# Thermal time constant and gain of a radiatively heated wafer

Two numbers describe how the wafer in this model responds to a small change in absorbed power: how far its temperature finally moves, and how quickly. Both follow from one energy balance. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and the energy balance

The wafer is a sapphire plate of thickness $d$ carrying a thin opaque absorber on one face. The model has these premises:

1. The stack has a single temperature $T(t)$, uniform across its thickness and its area.
2. The absorber has no heat capacity of its own. The heat capacity per unit wafer area is therefore $C=\rho c d$, with density $\rho$ and specific heat $c$ of the plate. It may depend on $T$.
3. The stack absorbs a power $q$ per unit area of one face. Reflected and transmitted lamp power is not part of $q$.
4. Heat leaves by radiation from the two faces. Conduction, convection and edge losses are set to zero.
5. The surroundings are cold and return no radiation to the wafer.
6. The two faces have total hemispherical emissivities $\varepsilon_a$ (absorber side) and $\varepsilon_s$ (sapphire side). Each describes the whole stack seen from that side, and neither depends on temperature.

By the Stefan–Boltzmann law the faces emit $\varepsilon_a\sigma T^4$ and $\varepsilon_s\sigma T^4$ per unit area. With the mean emissivity $\varepsilon=(\varepsilon_a+\varepsilon_s)/2$, the total loss is $2\varepsilon\sigma T^4$. Stored heat grows at the rate of absorption minus emission:

$$C(T)\,\frac{dT}{dt}=q-2\varepsilon\sigma T^4 .$$

**Predict:** what relation between $q$ and $T$ holds when the temperature is steady?

## 2. The operating point

At a steady temperature $T_0$ the left side vanishes, so the absorbed power $q_0$ satisfies

$$q_0=2\varepsilon\sigma T_0^4 .$$

The heat capacity has dropped out. It can affect the speed of a change, but not the final temperature.

**Predict:** if $q$ rises by a small fraction $r$, by what fraction does the steady temperature rise?

## 3. The gain

Solve the steady balance for temperature:

$$T=\left(\frac{q}{2\varepsilon\sigma}\right)^{1/4}.$$

Differentiating this fourth root with respect to $q$ multiplies it by $1/(4q)$. At the operating point this gives the gain

$$K=\left.\frac{dT}{dq}\right|_{q_0}=\frac{T_0}{4q_0}.$$

Inserting $q_0=2\varepsilon\sigma T_0^4$ gives the second form

$$K=\frac{1}{8\varepsilon\sigma T_0^3}.$$

The answer to the prediction is $r/4$ to first order, because $\delta T=K r q_0=rT_0/4$.

**Predict:** $C$ may vary with temperature. Does its slope $dC/dT$ enter the response to a small change?

## 4. Linearising the motion

Write $T=T_0+u$ and $q=q_0+\delta q$, where $u$ and $\delta q$ are small. Expand each side to first order.

**Storage term.** Since $T_0$ is constant, $dT/dt=du/dt$. Therefore

$$C(T)\frac{dT}{dt}=\left[C(T_0)+C'(T_0)\,u+\dots\right]\frac{du}{dt}.$$

The product $u\,du/dt$ is of second order, so $C'(T_0)$ does not enter. What remains is $C_0\,du/dt$ with $C_0=C(T_0)$.

**Loss term.** The derivative of $2\varepsilon\sigma T^4$ is $8\varepsilon\sigma T^3$. Hence

$$2\varepsilon\sigma(T_0+u)^4=2\varepsilon\sigma T_0^4+8\varepsilon\sigma T_0^3u+\dots$$

The steady parts cancel because $q_0=2\varepsilon\sigma T_0^4$. The first-order equation is

$$C_0\frac{du}{dt}=\delta q-8\varepsilon\sigma T_0^3\,u .$$

**Predict:** divide by the coefficient of $u$. Which combination must have the dimension of time?

## 5. The time constant

The division gives

$$\tau\frac{du}{dt}+u=K\,\delta q,\qquad
\tau=\frac{C_0}{8\varepsilon\sigma T_0^3}=\frac{\rho c d}{8\varepsilon\sigma T_0^3}.$$

The same $K$ appears as in the steady calculation, as it must when $du/dt=0$.

For constant $\delta q$, the difference $w=u-K\delta q$ obeys $\tau\,dw/dt=-w$. Its solution is $w(t)=w(0)e^{-t/\tau}$, so

$$u(t)=K\delta q+\left[u(0)-K\delta q\right]e^{-t/\tau}.$$

Since $\tau>0$, a small deviation decays: the operating point is stable at constant power.

Let a digital controller hold the power constant for a sampling interval $\Delta$. Setting $t=\Delta$ gives its update rule:

$$u_{k+1}=b\,u_k+K(1-b)\,\delta q_k,\qquad b=e^{-\Delta/\tau}.$$

**Predict:** a hotter operating point has a smaller gain. Does a given power step then start the temperature moving more slowly?

## 6. What changes with temperature

For $u(0)=0$, the initial slope after a power step is

$$\left.\frac{du}{dt}\right|_{0}=\frac{K\,\delta q}{\tau}=\frac{\delta q}{C_0}.$$

The factor $8\varepsilon\sigma T_0^3$ cancels. At equal $C_0$ and $\varepsilon$, the hotter wafer starts at the same rate, but it settles sooner and after a smaller change.

How does the same small power step play out at different operating temperatures? The linear response $u(t)$ from $u(0)=0$ is plotted for $T_0$ equal to 4/5, 1 and 5/4 of a reference temperature $T_r$, with $C_0$, $\varepsilon$ and $\delta q$ held fixed; $\tau_r$ and $K_r$ are the time constant and gain at $T_r$. All three curves leave the origin with the same slope, but the hottest wafer levels off first and at the smallest change.

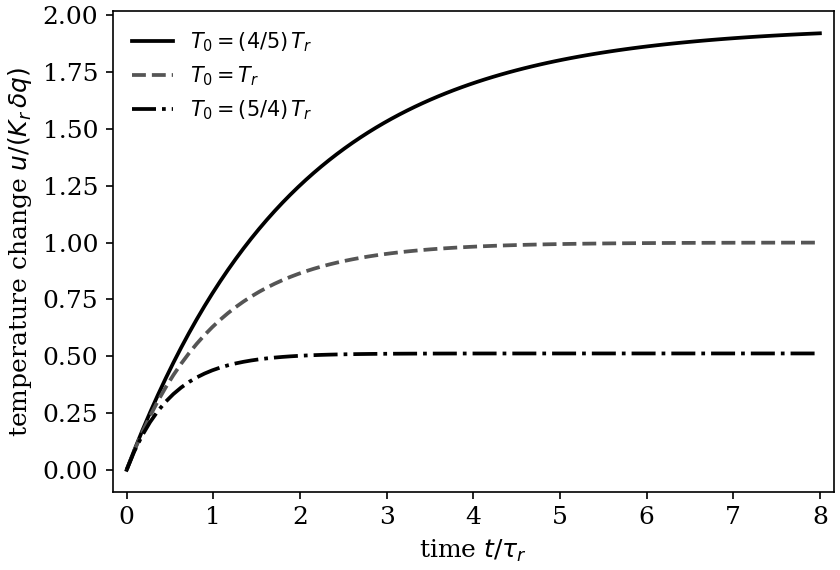

At fixed emissivity the gain varies as $T_0^{-3}$. The time constant varies as $C(T_0)\,T_0^{-3}$. It therefore follows $T_0^{-3}$ when the heat capacity per area is fixed as well.

## 7. A check that keeps the fourth power

The time constant can also be obtained from the nonlinear balance. Let the power jump to $q_1=2\varepsilon\sigma T_1^4$, where $T_1$ is the new steady temperature. Hold $C$ at $C_0$ and set $T=T_1x$. The balance becomes

$$C_0T_1\frac{dx}{dt}=2\varepsilon\sigma T_1^4(1-x^4).$$

Separating variables gives the time needed to move from $x_a$ to $x_b$, both below 1:

$$t_{ab}=\frac{C_0}{2\varepsilon\sigma T_1^3}\int_{x_a}^{x_b}\frac{dx}{1-x^4}.$$

**Predict:** what does this time become when both limits lie close to 1 and the remaining distance shrinks by a factor $e$?

Near $x=1$, $1-x^4$ is $4(1-x)$ to first order. The integral tends to $\tfrac14\ln[(1-x_a)/(1-x_b)]$, which is $\tfrac14$ for a factor $e$. The time tends to $C_0/(8\varepsilon\sigma T_1^3)$, the time constant at $T_1$.

## 8. Numerical illustration: sapphire at 1200 K

Take a plate of thickness 650 µm at $T_0=$ 1200 K. The assumed emissivities are $\varepsilon_a=$ 0.8 and $\varepsilon_s=$ 0.6, so $\varepsilon=$ 0.70. The results below belong to this model.

**Heat capacity.** The hexagonal cell of the corundum structure contains six Al₂O₃ units, hence 30 atoms. Its volume is $\sqrt3\,a^2c_h/2$. The compiled lattice constants are $a=$ 4.7589 Å and $c_h=$ 12.991 Å (Lallet 2009, room temperature presumed). The atomic density is then

$$n=\frac{30}{\sqrt3\,a^2c_h/2},$$

which equals 1.18 × 10²⁹ m⁻³. The model keeps the cell and the plate thickness fixed on heating.

The Debye model supplies the heat capacity per volume. With Debye temperature $\Theta$ and $y=\Theta/T$,

$$\rho c=\frac{9nk_B}{y^3}J(y),\qquad
J(y)=\int_0^y\frac{x^4}{4\sinh^2(x/2)}\,dx .$$

The compiled value $\Theta=$ 1047 K (Wikipedia) gives $\rho c=$ 4.70 J cm⁻³ K⁻¹. Multiplication by $d$ gives $C_0=$ 3050 J m⁻² K⁻¹.

**Predict:** estimate the temperature change for a 1 percent increase in absorbed power, using the fraction $r/4$ from section 3.

| Quantity | Formula | Value |
|---|---|---|
| Absorbed power | $q_0=2\varepsilon\sigma T_0^4$ | 16.5 W cm⁻² |
| Gain | $K=T_0/(4q_0)$ | 18.2 K per W cm⁻² |
| Time constant | $\tau=C_0/(8\varepsilon\sigma T_0^3)$ | 5.56 s |
| Final change | $u(\infty)=rT_0/4$ | 3 K |
| Initial slope | $rq_0/C_0$ | 0.539 K s⁻¹ |
| Retained fraction for $\Delta=$ 1 s | $b=e^{-\Delta/\tau}$ | 0.835 |

The last row says what part of a deviation survives one sampling interval at the nominal power.

**Comparison with the nonlinear balance.** For the same power step, the fourth root gives a final change of 2.989 K. The linear value is larger, and the two agree within one percent. With $C=C_0$, the integral of section 7 gives 5.535 s to complete the fraction $1-1/e$ of the change. The linear equation gives $\tau=$ 5.563 s. These two times also agree within one percent.

**The temperature exponent.** In the Debye model $C\propto T^3J(\Theta/T)$, so $\tau\propto J(\Theta/T)$ at fixed emissivity. Since $d\ln y/d\ln T=-1$, the local exponent is

$$\frac{d\ln\tau}{d\ln T}=-\frac{yJ'(y)}{J(y)}=-\frac{y^5}{4\sinh^2(y/2)\,J(y)} .$$

At 1200 K it equals −2.93. The gain has exponent $-3$. The time constant falls less steeply here because the model heat capacity still rises with temperature.

For this operating point, the controller's model is therefore $\tau\,du/dt+u=K\,\delta q$, with $\tau=$ 5.56 s and $K=$ 18.2 K per W cm⁻².